\section*{Thermal waves in a periodic bilayer: Bloch dispersion}

\subsection*{Conventions and the result I want}

I stack two solids alternately along $x$, with thicknesses $d_1,d_2$ and period $d=d_1+d_2$. Layer $j$ has conductivity $k_j$, heat capacity per volume $C_j=\rho_j c_j$, diffusivity $\alpha_j=k_j/C_j$ and effusivity $e_j=\sqrt{k_jC_j}$. All are positive constants. The temperature oscillation is $\mathrm{Re}[\theta(x)e^{i\omega t}]$ and the flux oscillation is $\mathrm{Re}[q(x)e^{i\omega t}]$, with $\omega>0$. Fourier's law and energy conservation give
\begin{equation}
q=-k\theta',\qquad q'=-i\omega C\theta .
\label{heat}
\end{equation}
At each interface $\theta$ and $q$ are continuous. I abbreviate
\begin{equation}
m_j=\sqrt{\frac{i\omega}{\alpha_j}}=(1+i)\sqrt{\frac{\omega}{2\alpha_j}},\qquad
\varphi_j=m_jd_j,\qquad Y_j=k_jm_j=\sqrt{i\omega}\,e_j .
\label{defs}
\end{equation}
A Bloch mode obeys $\theta(x+d)=e^{-Kd}\theta(x)$, and likewise for $q$. The claim is
\begin{equation}
\cosh Kd=\cosh\varphi_1\cosh\varphi_2+\frac12\left(\frac{e_1}{e_2}+\frac{e_2}{e_1}\right)\sinh\varphi_1\sinh\varphi_2 ,
\label{disp}
\end{equation}
with the low-frequency limit
\begin{equation}
K^2=\frac{i\omega\langle\rho c\rangle}{k_{\rm s}},\qquad
\langle\rho c\rangle=\frac{C_1d_1+C_2d_2}{d},\qquad
\frac1{k_{\rm s}}=\frac1d\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right),
\label{low}
\end{equation}
and the high-frequency limit
\begin{equation}
Kd=\varphi_1+\varphi_2+\ln\frac{(e_1+e_2)^2}{4e_1e_2}.
\label{high}
\end{equation}

Two points about $K$ come first. Since $K$ and $K+2\pi i/d$ give the same Bloch factor, I may pick a representative: the one that tends to zero in \eqref{low}, and the one written in \eqref{high}. I also need to know that the real part of $K$ never vanishes. I multiply $(k\theta')'=i\omega C\theta$ by $\theta^*$ and integrate by parts over one period. If $\mathrm{Re}\,K=0$, the boundary terms cancel and
\begin{equation}
\int_0^d k|\theta'|^2\,dx+i\omega\int_0^d C|\theta|^2\,dx=0 .
\end{equation}
The imaginary part then forces $\theta=0$. So every mode decays in one direction, and because \eqref{disp} is even in $K$, I can take $\mathrm{Re}\,K>0$, which is decay towards $+x$.

\subsection*{Route A: propagate temperature and flux}

I treat \eqref{heat} as an initial-value problem for the column $v=(\theta,q)^{T}$. Because $1/k_j=m_j/Y_j$ and $i\omega C_j=m_jY_j$,
\begin{equation}
v'=-m_jJ_jv,\qquad J_j=\begin{pmatrix}0&1/Y_j\\ Y_j&0\end{pmatrix},\qquad J_j^2=1 .
\end{equation}
The square of $J_j$ is the unit matrix, so the exponential series separates into even and odd parts. Crossing layer $j$ multiplies $v$ by
\begin{equation}
M_j=e^{-\varphi_jJ_j}=\cosh\varphi_j-J_j\sinh\varphi_j
=\begin{pmatrix}\cosh\varphi_j&-\sinh\varphi_j/Y_j\\-Y_j\sinh\varphi_j&\cosh\varphi_j\end{pmatrix}.
\label{M}
\end{equation}
Its determinant is $\cosh^2\varphi_j-\sinh^2\varphi_j=1$. Since $v$ is continuous at the interfaces, one period multiplies it by $M=M_2M_1$. In the trace of this product the terms with a single $J_j$ drop out, because $J_j$ has zero trace. The remaining product is
\begin{equation}
J_2J_1=\begin{pmatrix}Y_1/Y_2&0\\0&Y_2/Y_1\end{pmatrix},
\end{equation}
so that
\begin{equation}
\mathrm{tr}\,M=2\cosh\varphi_1\cosh\varphi_2+\left(\frac{Y_1}{Y_2}+\frac{Y_2}{Y_1}\right)\sinh\varphi_1\sinh\varphi_2 .
\end{equation}
The Bloch condition says that $e^{-Kd}$ is an eigenvalue of $M$. As $\det M=1$, the other eigenvalue is $e^{Kd}$, and their sum is $\mathrm{tr}\,M=2\cosh Kd$. With $Y_1/Y_2=e_1/e_2$ this is \eqref{disp}.

\paragraph{Low frequency.} For $\omega\to0$ at fixed layer data, both $\varphi_j\to0$, and
\begin{equation}
\cosh Kd-1=\frac12\left[\varphi_1^2+\varphi_2^2+\left(\frac{e_1}{e_2}+\frac{e_2}{e_1}\right)\varphi_1\varphi_2\right]+O(\omega^2).
\end{equation}
Here $\varphi_j^2=i\omega C_jd_j^2/k_j$, and $(e_1/e_2)\varphi_1\varphi_2=i\omega d_1d_2C_1/k_2$, with the same relation after exchanging 1 and 2. The bracket therefore factorises:
\begin{equation}
K^2d^2=i\omega\,(C_1d_1+C_2d_2)\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right)
\label{product}
\end{equation}
to first order in $\omega$, which is \eqref{low}.

\paragraph{High frequency.} When the real parts of both $\varphi_j$ tend to infinity, $\cosh\varphi_j$ and $\sinh\varphi_j$ both approach $e^{\varphi_j}/2$. The right side of \eqref{disp} grows without bound, so $\cosh Kd$ approaches $e^{Kd}/2$, and
\begin{equation}
e^{Kd}=\frac12\left[1+\frac12\left(\frac{e_1}{e_2}+\frac{e_2}{e_1}\right)\right]e^{\varphi_1+\varphi_2}
=\frac{(e_1+e_2)^2}{4e_1e_2}\,e^{\varphi_1+\varphi_2}
\end{equation}
to leading order. The logarithm is \eqref{high}.

\subsection*{Route B: balance heat at the interfaces}

Now I start again from \eqref{heat}, but as a boundary-value problem. Let a layer of thickness $d_j$ have temperature amplitudes $\theta_L$ and $\theta_R$ at its ends. With $x$ measured from the left end, the solution is
\begin{equation}
\theta(x)=\frac{\theta_L\sinh m_j(d_j-x)+\theta_R\sinh m_jx}{\sinh\varphi_j}.
\end{equation}
The division is allowed, since $|\sinh\varphi_j|^2=\sinh^2(\mathrm{Re}\,\varphi_j)+\sin^2(\mathrm{Im}\,\varphi_j)>0$ for $\omega>0$. The flux entering the layer at its left end is
\begin{equation}
-k_j\theta'(0)=Y_j\left(\theta_L\coth\varphi_j-\frac{\theta_R}{\sinh\varphi_j}\right),
\label{influx}
\end{equation}
and the flux entering at the right end follows by exchanging $\theta_L$ and $\theta_R$.

Let $a$ be the amplitude at the left face of a layer 1 and $b$ the amplitude at its right face. The layer 2 that follows ends at amplitude $ae^{-Kd}$, and the layer 2 that precedes begins at amplitude $be^{Kd}$. An interface stores no heat, so the fluxes entering its two neighbours add to zero. With
\begin{equation}
P=Y_1\coth\varphi_1+Y_2\coth\varphi_2,\qquad S_j=\frac{Y_j}{\sinh\varphi_j},
\end{equation}
the two balances are
\begin{equation}
Pa-(S_1+S_2e^{Kd})\,b=0,\qquad Pb-(S_1+S_2e^{-Kd})\,a=0 .
\end{equation}
If $a=b=0$, the temperature vanishes in every layer. A mode therefore needs a zero determinant:
\begin{equation}
P^2=S_1^2+S_2^2+2S_1S_2\cosh Kd .
\label{node}
\end{equation}
I expand $P^2$ and use $\coth^2\varphi_j-1/\sinh^2\varphi_j=1$:
\begin{equation}
Y_1^2+Y_2^2+2Y_1Y_2\coth\varphi_1\coth\varphi_2=\frac{2Y_1Y_2\cosh Kd}{\sinh\varphi_1\sinh\varphi_2}.
\end{equation}
Multiplying by $\sinh\varphi_1\sinh\varphi_2/(2Y_1Y_2)$ gives \eqref{disp} again.

\paragraph{Low frequency.} I take this limit from \eqref{node} directly. Let $G_j=k_j/d_j$ and $H_j=i\omega C_jd_j$. Since $Y_j/\varphi_j=G_j$ and $Y_j\varphi_j=H_j$, to first order in $\omega$
\begin{equation}
Y_j\coth\varphi_j=G_j+\frac{H_j}{3},\qquad S_j=G_j-\frac{H_j}{6}.
\end{equation}
With $\cosh Kd=1+K^2d^2/2$, the first-order terms of \eqref{node} are
\begin{equation}
\frac23(G_1+G_2)(H_1+H_2)=-\frac13(G_1+G_2)(H_1+H_2)+G_1G_2K^2d^2 .
\end{equation}
Hence $K^2d^2=(H_1+H_2)(1/G_1+1/G_2)$, which is \eqref{product}. Heat capacities add along the period, and so do thermal resistances.

\paragraph{High frequency.} Now $\coth\varphi_j\to1$ and $1/\sinh\varphi_j\to2e^{-\varphi_j}$. The terms $S_j^2$ vanish relative to $P^2$, and \eqref{node} becomes
\begin{equation}
(Y_1+Y_2)^2=8Y_1Y_2\,e^{-\varphi_1-\varphi_2}\cosh Kd .
\end{equation}
Replacing $\cosh Kd$ by $e^{Kd}/2$ returns \eqref{high}.

\subsection*{Nearly matched effusivities}

I set $\eta=(e_1-e_2)^2/(2e_1e_2)$ and $\Phi=\varphi_1+\varphi_2$. Then \eqref{disp} reads
\begin{equation}
\cosh Kd=\cosh\Phi+\eta\sinh\varphi_1\sinh\varphi_2 .
\end{equation}
For $e_1=e_2$ this gives $Kd=\Phi$ at every frequency, even if the diffusivities differ. For small $\eta$ at fixed $\omega$,
\begin{equation}
Kd=\Phi+\eta\,\frac{\sinh\varphi_1\sinh\varphi_2}{\sinh\Phi}+O(\eta^2).
\label{pert}
\end{equation}
Since $\eta=\cosh[\ln(e_1/e_2)]-1$, the correction is of second order in the logarithmic mismatch.

For numbers I use a model stack of two metal films with assumed $k_1=20$ and $k_2=15$ W\,m$^{-1}$\,K$^{-1}$, and assumed $C_1=2.5$ and $C_2=4$ J\,cm$^{-3}$\,K$^{-1}$. The thicknesses are $d_1=2$ and $d_2=1$ $\mu$m. The model has $e_1/e_2=0.913$ and $\eta=0.00416$. I write $\Delta=\mathrm{Re}(Kd-\Phi)$ for the extra decay per period and compute it from \eqref{disp}, \eqref{low} and \eqref{high}, with $\omega=2\pi f$.

\begin{center}
\begin{tabular}{ccccc}
$f$ (MHz) & $\mathrm{Re}\,\Phi$ & $10^3\Delta$, full & $10^3\Delta$, low & $10^3\Delta$, high\\
\hline
0.01 & 0.217 & 0.222 & 0.220 & 2.08\\
1 & 2.17 & 2.27 & 2.20 & 2.08\\
100 & 21.7 & 2.08 & 22.0 & 2.08
\end{tabular}
\end{center}

At $f=1$ MHz the full $\Delta$ lies above its high-frequency value, while at $f=0.01$ MHz it lies below. The approach to the limit is therefore not monotonic in this model. At $f=1$ MHz one period multiplies the temperature amplitude by 0.114 and delays its phase by 2.17 rad.

The non-monotonic approach of $\Delta$ to its high-frequency limit is plotted against $f$ for the same model stack, with $d_1=2$ and $d_2=1$ $\mu$m and the conductivities and heat capacities given above held fixed. The full result starts along the low-frequency limit \eqref{low}, overshoots the constant value from \eqref{high}, and then falls back towards it, while the low-frequency limit keeps rising.

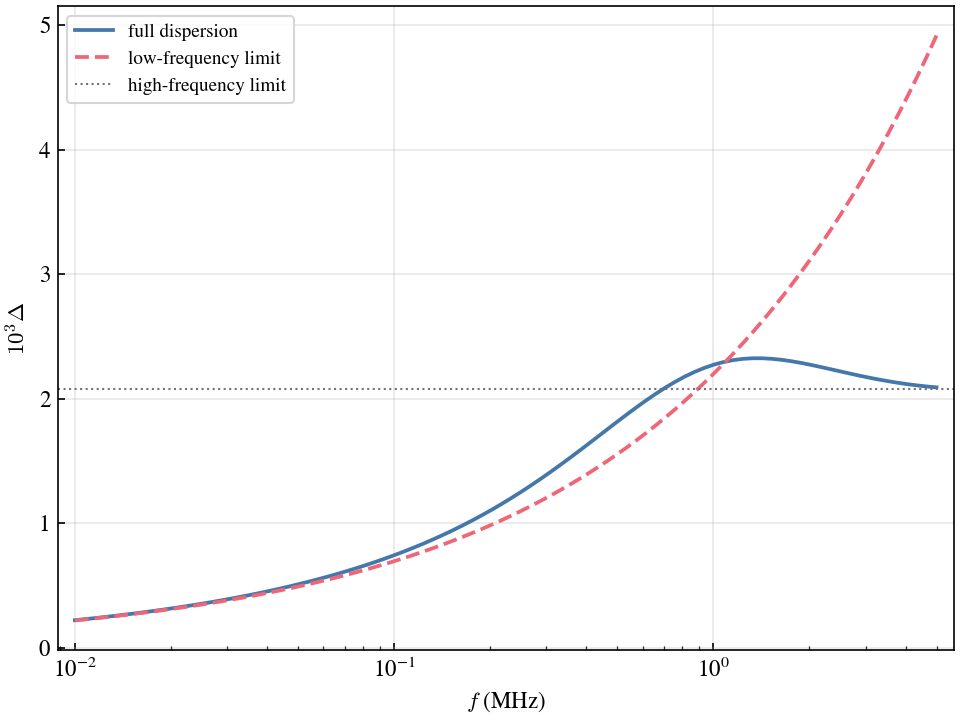

\subsection*{What each route assumes}

Both routes assume Fourier's law, constant properties within each layer, one-dimensional flow, $\omega>0$, an unbounded periodic stack and interfaces without resistance or heat storage. The limit \eqref{low} further takes $|\varphi_j|\to0$ in both layers, and \eqref{high} takes $\mathrm{Re}\,\varphi_j\to\infty$ in both.

Route A uses the interface conditions as continuity of the column $v$, which lets me multiply the layer matrices. It then needs $\det M=1$ to pair the eigenvalues. It never divides by $\sinh\varphi_j$.

Route B uses the same conditions as one shared temperature per interface and a zero sum of entering fluxes. It needs the end temperatures to determine the field in each layer, hence $\sinh\varphi_j\neq0$, which $\omega>0$ secures. It needs neither a transfer matrix nor its determinant.

A contact resistance $R_c$ would make $\theta$ jump by $-R_cq$ across an interface. In Route A this puts an extra matrix between $M_1$ and $M_2$; in Route B it splits each interface temperature into two. Equation \eqref{disp} rests on $R_c=0$ in both.